# Bump stress from constrained underfill expansion: a wrong attempt and its repair

An underfill whose axial expansion exceeds that of the solder pushes die and substrate apart, and the bumps hold them together. The first calculation of the bump stress below is **wrong**: it takes one expansion coefficient across the glass transition of the underfill.

## 1. Notes on the premises

**On "rigid parallel faces".** Die and substrate bound a layer of bumps and underfill, each bonded to both faces. The faces stay flat and parallel but are free to move apart, and no external axial force acts. Bumps and underfill span the same gap, so they share one axial strain $\varepsilon$. Strains are small, uniform within each material, and counted from a stress-free state at $T_0$. Tension is positive, and $\Delta T=T-T_0$.

**On "lateral strain fixed".** The faces impose on the underfill the strain $\alpha_L\Delta T$ in both in-plane directions, with constant $\alpha_L$. The underfill is isotropic, so its two lateral normal stresses have a common value $\sigma_x$. Its axial stress is $\sigma_u$.

**On "uniaxially loaded".** The bumps are linear elastic cylinders with constant Young's modulus $E_s$ and expansion coefficient $\alpha_s$. They occupy the area fraction $f$ and carry an axial stress $\sigma_s$. The model includes no traction on their side walls and does not match lateral displacements there. Creep and plastic flow are excluded by premise.

**On "glass transition".** The underfill has Young's modulus $E_u$, Poisson's ratio $\nu$ with $0<\nu<1/2$, and linear expansion coefficient $\alpha_u$. These take glassy values (index 1) below $T_g$ and rubbery values (index 2) above it. The thermal strain $\theta$ of an unloaded piece is zero at $T_0$, is continuous, and has the slope $\alpha_u$. The stress follows from the present strain, the present $\theta$ and the present elastic constants, with no memory of earlier states. We consider one heating from $T_0$ to $T_h$, with $T_0<T_g<T_h$.

**On the equations.** Hooke's law for the underfill, laterally and axially, Hooke's law for the bump, and the balance of axial force on a face read

$$\alpha_L\Delta T=\theta+\frac{(1-\nu)\sigma_x-\nu\sigma_u}{E_u},\tag{1}$$

$$\varepsilon=\theta+\frac{\sigma_u-2\nu\sigma_x}{E_u},\tag{2}$$

$$\varepsilon=\alpha_s\Delta T+\frac{\sigma_s}{E_s},\tag{3}$$

$$f\sigma_s+(1-f)\sigma_u=0.\tag{4}$$

For constant $\alpha_u$ their solution, derived in section 5, is

$$\sigma_s=S\,(\alpha_u'-\alpha_s)\,\Delta T,\qquad S=\frac{(1-f)ME_s}{fE_s+(1-f)M},\tag{5}$$

$$\alpha_u'=\alpha_u+\frac{2\nu}{1-\nu}(\alpha_u-\alpha_L),\qquad M=\frac{E_u(1-\nu)}{(1+\nu)(1-2\nu)}.\tag{6}$$

**On the example.** Bumps of diameter $d$ = 30 µm stand on a square grid of pitch $p$ = 40 µm, so that $f=\pi d^2/4p^2$ = 0.442. The layer is heated from 300 K to 400 K. We assume $T_g$ = 360 K, $\alpha_L$ = 10 ppm/K and the values in the table. All are parameters of a model, and all results below are that model's.

| Material (assumed values) | Young's modulus (GPa) | Poisson's ratio | Expansion coefficient (ppm/K) |
|---|---|---|---|
| Glassy underfill | 8 | 0.3 | 30 |
| Rubbery underfill | 0.1 | 0.49 | 100 |
| Solder | 40 | not needed | 22 |

## 2. The wrong attempt

One of the following five lines is faulty, and the answer is wrong.

**Line A.** At $T_h$ the underfill is rubbery, so (6) is evaluated with $E_2$ and $\nu_2$. The axial modulus is $M_2$ = 1.71 GPa.

**Line B.** With this modulus and the given area fraction, (5) gives $S_2$ = 2.05 GPa.

**Line C.** The heating starts in the glassy state, so the expansion coefficient is $\alpha_1$ and the thermal strain is $\theta_w=\alpha_1(T_h-T_0)$ = 0.300 %.

**Line D.** The lateral constraint raises this coefficient to

$$\alpha_w'=\alpha_1+\frac{2\nu_2}{1-\nu_2}(\alpha_1-\alpha_L),$$

which is 68.4 ppm/K.

**Line E.** The bump stress is

$$\sigma_w=S_2\,(\alpha_w'-\alpha_s)(T_h-T_0)\qquad\text{(wrong)},$$

a tension of 9.53 MPa.

## 3. The symptom

**On what the answer lacks.** Line E contains neither $\alpha_2$ nor $T_g$. Move $T_g$ from just below $T_h$ to just above $T_0$: the underfill now expands with the rubbery coefficient over nearly the whole interval, yet $\sigma_w$ does not change.

**On the slope, which turns the suspicion into a contradiction.** Take two temperatures above $T_g$, separated by $\delta T$. Write (1)–(4) at each and subtract. The elastic constants are the same at both, so the differences obey the same linear equations, with $\Delta T$ replaced by $\delta T$ and $\theta$ by $\alpha_2\,\delta T$. Whatever thermal strain was gathered earlier cancels. Formula (5) therefore holds for the differences, and any solution must have

$$\frac{d\sigma_s}{dT}=S_2\,(\alpha_2'-\alpha_s)\qquad(T>T_g),\tag{7}$$

where $\alpha_2'$ = 273 ppm/K is (6) evaluated with $\alpha_2$ and $\nu_2$. The required slope is 0.515 MPa/K. Differentiating line E with respect to $T_h$ gives $S_2(\alpha_w'-\alpha_s)$ = 0.0953 MPa/K, too small by a factor of 5.40. The attempt fails a test that needs no knowledge of the correct stress.

## 4. The faulty line

**On line C.** The expansion coefficient is the derivative $d\theta/dT$. Multiplying its initial value by the whole temperature rise extends the glassy slope into the rubbery range. The line should read

$$\theta(T)=\int_{T_0}^{T}\alpha_u\,dT'=\alpha_1(T_g-T_0)+\alpha_2(T-T_g)\qquad(T>T_g).\tag{8}$$

At $T_h$ the glassy part is 0.180 % and the rubbery part is 0.400 %. Their sum is 0.580 %, against the 0.300 % of line C. Lines D and E inherit the fault.

**On why lines A and B stand.** Equations (1) and (2) contain $E_u$ and $\nu$ themselves, so these are taken at the temperature where the stress is wanted. They contain $\alpha_u$ through its integral $\theta$, so the expansion coefficient is needed along the whole interval.

**On the sharpness of the transition.** Let $\alpha_u$ rise linearly from $\alpha_1$ to $\alpha_2$ between $T_g-w$ and $T_g+w$, both inside the heating interval. This ramp contributes $(\alpha_1+\alpha_2)w$ to the integral, as the step does over the same range. It leaves $\theta(T_h)$ unchanged, so rounding the step in this way does not rescue line C.

## 5. The mended derivation

**On eliminating the lateral stress.** Keep $\theta$ as it stands, without writing it as a coefficient times $\Delta T$. Equation (1) gives

$$\sigma_x=\frac{\nu\sigma_u-E_u(\theta-\alpha_L\Delta T)}{1-\nu}.$$

Insert this in (2):

$$\varepsilon=\theta+\frac{2\nu}{1-\nu}(\theta-\alpha_L\Delta T)+\frac{\sigma_u}{E_u}\left(1-\frac{2\nu^2}{1-\nu}\right).$$

Since $1-\nu-2\nu^2=(1+\nu)(1-2\nu)$, the last term is $\sigma_u/M$. Hence

$$\sigma_u=M(\varepsilon-\varepsilon_f),\qquad \varepsilon_f=\theta+\frac{2\nu}{1-\nu}(\theta-\alpha_L\Delta T).\tag{9}$$

**On "free axial expansion".** The strain $\varepsilon_f$ is the one the underfill takes when $\sigma_u=0$ while the lateral constraint remains. Each of the two suppressed lateral expansions adds $\nu/(1-\nu)$ times its size to the axial strain, which accounts for the factor 2. As $\nu\to1/2$, $\varepsilon_f\to3\theta-2\alpha_L\Delta T$: all the volume expansion that the faces do not admit laterally appears along the axis. A change in $\theta$ is passed to $\varepsilon_f$ with the factor $(1+\nu)/(1-\nu)$, which is 1.86 in the glassy state and 2.92 in the rubbery state.

**On the modulus.** The axial modulus can be written $M=B+4G/3$, with bulk modulus $B=E_u/[3(1-2\nu)]$ and shear modulus $G=E_u/[2(1+\nu)]$. It contains $B$ because axial strain at fixed lateral strain changes the volume. Across the transition the model's Young's modulus falls by a factor of 80, while $M$ falls by a factor of 6.29, from 10.8 GPa to 1.71 GPa. Of the latter, $B$ supplies 1.67 GPa.

**On the force balance.** Put (3) and (9) into (4):

$$fE_s(\varepsilon-\alpha_s\Delta T)+(1-f)M(\varepsilon-\varepsilon_f)=0.$$

The common strain is thus a mean of the two free strains, weighted by stiffness and area:

$$\varepsilon=\frac{fE_s\,\alpha_s\Delta T+(1-f)M\,\varepsilon_f}{fE_s+(1-f)M}.$$

Subtract $\alpha_s\Delta T$ and multiply by $E_s$. With the mismatch strain $m=\varepsilon_f-\alpha_s\Delta T$,

$$\sigma_s=\frac{(1-f)ME_s}{fE_s+(1-f)M}\,m=S\,m,\qquad \sigma_u=-\frac{f}{1-f}\,\sigma_s.\tag{10}$$

This holds under the premises of section 1 on either side of $T_g$, with $M$ and $\nu$ taken at the present temperature. For constant $\alpha_u$ we have $\theta=\alpha_u\Delta T$ and $\varepsilon_f=\alpha_u'\Delta T$, and (10) becomes (5). The bump is then in tension on heating if $\alpha_u'>\alpha_s$.

**On keeping the form of (5).** Define the mean coefficient $\bar\alpha=\theta/\Delta T$, with $\theta$ from (8). Above the transition,

$$\boxed{\sigma_s=S_2\left[\bar\alpha+\frac{2\nu_2}{1-\nu_2}(\bar\alpha-\alpha_L)-\alpha_s\right]\Delta T}\tag{11}$$

At $T_h$ we have $\bar\alpha$ = 58 ppm/K, $\varepsilon_f$ = 1.50 % and $m$ = 1.28 %. The bump carries a tension of **26.3 MPa** and the underfill an axial compression of 20.8 MPa. Because $d(\bar\alpha\,\Delta T)/dT=\alpha_2$, the derivative of (11) is (7), and the symptom is gone.

**On the sign.** Collecting the terms in $\bar\alpha$ gives

$$m=\frac{1+\nu}{1-\nu}\,(\bar\alpha-\alpha_c)\,\Delta T,\qquad \alpha_c=\frac{(1-\nu)\alpha_s+2\nu\alpha_L}{1+\nu}.\tag{12}$$

Heating puts the bump in tension if $\bar\alpha>\alpha_c$. The neutral coefficient $\alpha_c$ is a weighted mean of $\alpha_s$ and $\alpha_L$, here 16.5 ppm/K in the glassy state and 14.1 ppm/K in the rubbery state. When $\alpha_L<\alpha_s$, it lies below $\alpha_s$, so an underfill with the same expansion coefficient as the solder still stretches the bump.

**On splitting the strain and not the stress.** At $T_g$ the thermal strain is continuous, but $M$ and $\nu$ change, so (10) has a step. Just below $T_g$ the glassy constants give $S_1$ = 10.2 GPa, a mismatch $m_g$ = 0.151 % and a stress of 15.3 MPa. Just above it the stress is 5.72 MPa. Applying (5) separately to the two ranges and adding the stresses would give 35.9 MPa, which exceeds (11) by this step. The subtraction that led to (7) needs equal elastic constants at both temperatures, so it cannot be carried across $T_g$.

## 6. The size of the error

**On the absolute error.** Line E is (11) with $\bar\alpha$ replaced by $\alpha_1$. From (8), $(\bar\alpha-\alpha_1)(T_h-T_0)=(\alpha_2-\alpha_1)(T_h-T_g)$, so

$$\sigma_s-\sigma_w=S_2\,\frac{1+\nu_2}{1-\nu_2}\,(\alpha_2-\alpha_1)(T_h-T_g).\tag{13}$$

The omitted thermal strain of 0.280 % is multiplied by 2.92 through the lateral constraint and turned into stress by $S_2$. The shortfall is 16.8 MPa, and it grows by 0.420 MPa for each kelvin above $T_g$. The force on one bump, $\sigma_s\pi d^2/4$, is 18.6 mN, where the attempt gives 6.73 mN.

**On the relative error.** Let any single coefficient $\alpha_*$ stand in line C, and call the resulting stress $\sigma_*$. By (12),

$$\frac{\sigma_*}{\sigma_s}=\frac{\alpha_*-\alpha_c}{\bar\alpha-\alpha_c},\tag{14}$$

with $\alpha_c$ taken at $\nu_2$. The area fraction and both Young's moduli have cancelled. For $\alpha_*=\alpha_1$ the attempt is 63.8 % too low, and the mended stress is 2.76 times the wrong one. This exceeds the ratio 1.93 of the thermal strains, because the same positive $\alpha_c$ is subtracted from both coefficients.

| Single coefficient | Value (ppm/K) | Stress at $T_h$ (MPa) | Error (%) |
|---|---|---|---|
| Glassy, $\alpha_1$ | 30 | 9.53 | −63.8 |
| Midpoint, $(\alpha_1+\alpha_2)/2$ | 65 | 30.5 | 15.9 |
| Rubbery, $\alpha_2$ | 100 | 51.5 | 95.7 |
| Interval mean, $\bar\alpha$ | 58 | 26.3 | 0 |

The midpoint value equals $\bar\alpha$ when $T_g$ bisects the interval. The mean $\bar\alpha$ itself changes with $T_h$, so it must be recomputed for each end temperature.

**On the high area fraction.** Pitch and diameter enter (10) through $f$, and the gap height does not enter at all. The stiffness factor is that of two compliances in series:

$$\frac1S=\frac1{E_s}+\frac{r}{M},\qquad r=\frac{f}{1-f}.\tag{15}$$

The share $S/E_s$ of the mismatch is taken up by elastic stretch of the bump, and the rest by compression of the underfill. At $T_h$ the bump's share is 5.13 %. Since $r$ rises with $f$, $S$ falls, whereas the factor $rS$ that sets the underfill stress rises, its reciprocal being $1/(rE_s)+1/M$. At the same pitch, three diameters give:

| $d$ (µm) | $f$ | Wrong $\sigma_w$ (MPa) | Mended $\sigma_s$ (MPa) | Shortfall (MPa) | Mended $\sigma_u$ (MPa) |
|---|---|---|---|---|---|
| 15 | 0.110 | 47.6 | 131 | 83.9 | −16.3 |
| 30 | 0.442 | 9.53 | 26.3 | 16.8 | −20.8 |
| 35 | 0.601 | 5.12 | 14.1 | 9.03 | −21.3 |

A high solder fraction thus reduces the absolute error in the bump stress and increases that in the underfill stress. By (14) it leaves the relative error of both unchanged.

**On where the stress peaks.** In the example the stress rises linearly on each side of $T_g$, so its greatest value lies either just below $T_g$ or at $T_h$. Below $T_g$ the coefficient $\alpha_1$ is correct, and both calculations reach 15.3 MPa. The attempt ends beneath this value and so places the peak at the transition. The mended stress passes it again at 379 K and peaks at $T_h$. The attempt underestimates the peak by 41.8 %.

The mended stress and the wrong one are compared in the figure along the heating to 400 K, for $f$ = 0.442 and the assumed material values. They coincide below $T_g$ and drop together from 15.3 MPa to 5.72 MPa at the transition. Above it the mended stress climbs at 0.515 MPa/K and regains the glassy maximum at 379 K, while the attempt climbs at only 0.0953 MPa/K and stays beneath it.

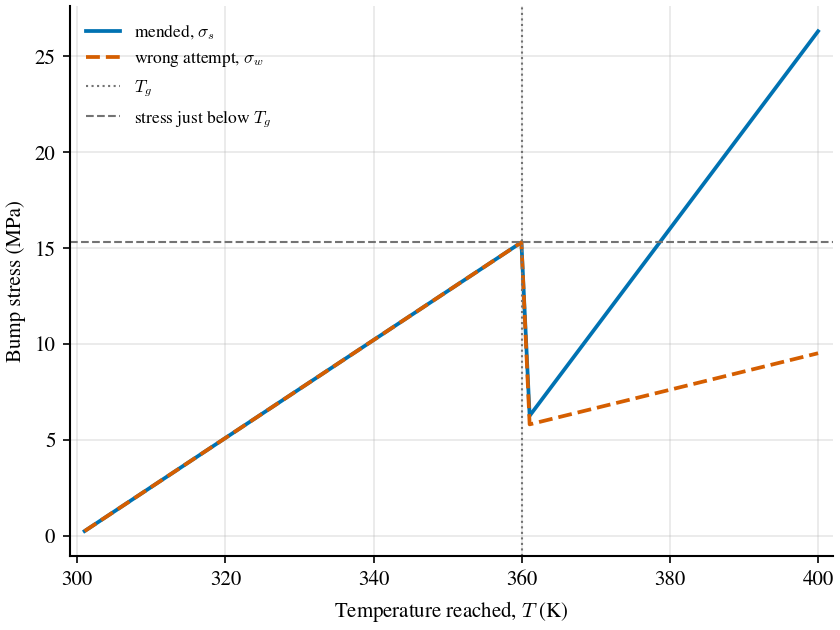

**On why the misplaced peak belongs to dense arrays.** Write $m_w=(\alpha_w'-\alpha_s)(T_h-T_0)$ for the attempt's mismatch, here 0.464 %. The attempt puts the peak at the transition when $S_1m_g>S_2m_w$. By (15) this is

$$r\left(\frac{m_g}{M_2}-\frac{m_w}{M_1}\right)>\frac{m_w-m_g}{E_s}.$$

The bracket and the right side are both positive for the assumed values, so the condition holds above a threshold, $f$ = 0.148. For the mended stress, (15) with $M_1>M_2$ gives $S_1/S_2<M_1/M_2$. The ratio $m/m_g$ = 8.50 exceeds $M_1/M_2$ = 6.29, so $S_2m>S_1m_g$ and the model's peak lies at $T_h$ for every area fraction between 0 and 1. The array with $f$ = 0.442 is above the threshold: there the single coefficient gives both the wrong peak stress and the wrong temperature for it.